\section{Breakover and reverse blocking in a three-current model}

A model silicon thyristor has layers $p_1n_1p_2n_2$ from anode to cathode, with junctions $J_1,J_2,J_3$ between them. Its gate is open, and metal shorts join $p_2$ to the cathode. Let $V\ge 0$ be the magnitude of the applied voltage, all of it across the blocking junction. The current gains are constants.

\subsection*{One junction}

Let electrons and holes have the same ionization coefficient $a(x)$ in the depletion layer $0<x<W$. A carrier that crosses the whole layer creates on average
\begin{equation}
g=\int_0^W a(x)\,dx
\end{equation}
pairs. The electron and hole of a pair born inside the layer move apart and together cover the width once, so they also create $g$ pairs. For $g<1$ the multiplication factor therefore obeys $M=1+gM$. With the model law $g=(V/V_B)^n$, $n>0$,
\begin{equation}
M=\frac{1}{1-g}=\frac{1}{1-(V/V_B)^n},
\end{equation}
where $V_B$ is the breakdown voltage of the junction alone.

\subsection*{Forward bias: three currents}

Now $J_2$ blocks. Before multiplication it receives a leakage current $I_0>0$, a hole current $I_1=\alpha_1 I$ from $J_1$ and an electron current $I_2=\alpha_2 I$ from $J_3$. Avalanche adds $I_3=gI$. Since $I=I_0+I_1+I_2+I_3$,
\begin{equation}
\begin{pmatrix}I_1\\I_2\\I_3\end{pmatrix}
=A\begin{pmatrix}I_1\\I_2\\I_3\end{pmatrix}
+I_0\begin{pmatrix}\alpha_1\\\alpha_2\\g\end{pmatrix},
\qquad
A=\begin{pmatrix}\alpha_1&\alpha_1&\alpha_1\\\alpha_2&\alpha_2&\alpha_2\\g&g&g\end{pmatrix}.
\end{equation}
The eigenvalues of $A$ are $0$, $0$ and $\lambda=\alpha_1+\alpha_2+g$. For $\lambda<1$ the feedback series converges:
\begin{equation}
I=I_0\sum_{k=0}^{\infty}\lambda^k=\frac{I_0}{1-\alpha_1-\alpha_2-g}
=\frac{MI_0}{1-M(\alpha_1+\alpha_2)}.
\end{equation}
The current diverges as $\lambda\to1$, which is the model's breakover condition $M(\alpha_1+\alpha_2)=1$. For $\alpha_1+\alpha_2<1$ it gives
\begin{equation}
V_{BF}=V_B(1-\alpha_1-\alpha_2)^{1/n}.
\end{equation}

\subsection*{Reverse bias: two currents}

Now $J_1$ blocks, $J_2$ injects holes into $n_1$, and the shorts bypass $J_3$. Let the structure $p_1n_1p_2$ be symmetric, so that $\alpha_1$, $V_B$ and $n$ keep their values. The hole current $\alpha_1I$ and the avalanche current $gI$ remain, and the divergence lies at $\alpha_1+g=1$:
\begin{equation}
V_{BR}=V_B(1-\alpha_1)^{1/n},\qquad
\frac{V_{BF}}{V_{BR}}=\left(1-\frac{\alpha_2}{1-\alpha_1}\right)^{1/n}.
\end{equation}
Hence $V_{BF}\le V_{BR}<V_B$ for $\alpha_1>0$ and $\alpha_2\ge0$, with equality at $\alpha_2=0$.

\subsection*{Numbers}

If the shorts carry a fraction $s$ of the cathode current, the effective gain is $\alpha_2=(1-s)\alpha_2'$, where $\alpha_2'$ is the gain of the $n_1p_2n_2$ transistor without shorts. The assumed parameters are $V_B=2000$~V, $n=5$, $\alpha_1=0.4$, $\alpha_2'=0.4$ and $s=0.95$, so $\alpha_2=0.020$.

\begin{center}
\begin{tabular}{lc}
Case & Limit (V)\\ \hline
Forward, no shorts ($s=0$) & 1450\\
Forward, with shorts & 1794\\
Reverse, with shorts & 1806
\end{tabular}
\end{center}

With shorts, $V_{BF}$ lies 0.68\% below $V_{BR}$. At a forward voltage of 1500~V, $g=0.237$ and $M=1.31$. The matrix model and the formula with $M$ both give $I/I_0=2.92$ for the shorted device. Without shorts this voltage exceeds the breakover voltage.

Substituting $\alpha_2=(1-s)\alpha_2'$ into the formula for $V_{BF}$ gives the forward limit as a function of $s$, plotted here with $V_B=2000$~V, $n=5$, $\alpha_1=0.4$ and $\alpha_2'=0.4$ held fixed. It rises from 1450~V without shorts and meets the horizontal line at $V_{BR}$ only at $s=1$, where $\alpha_2=0$.

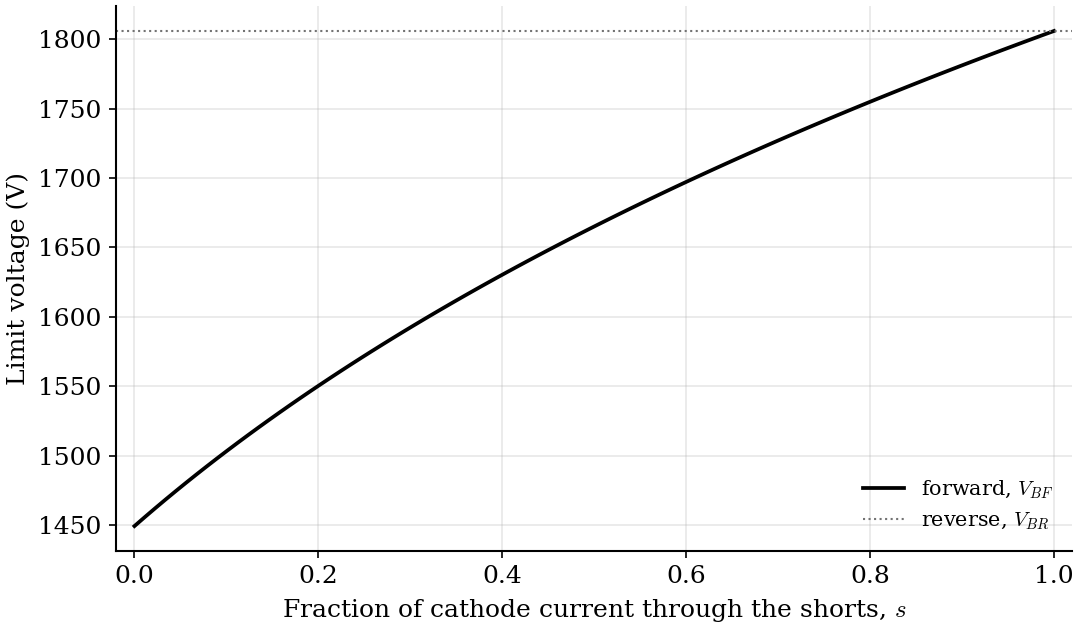

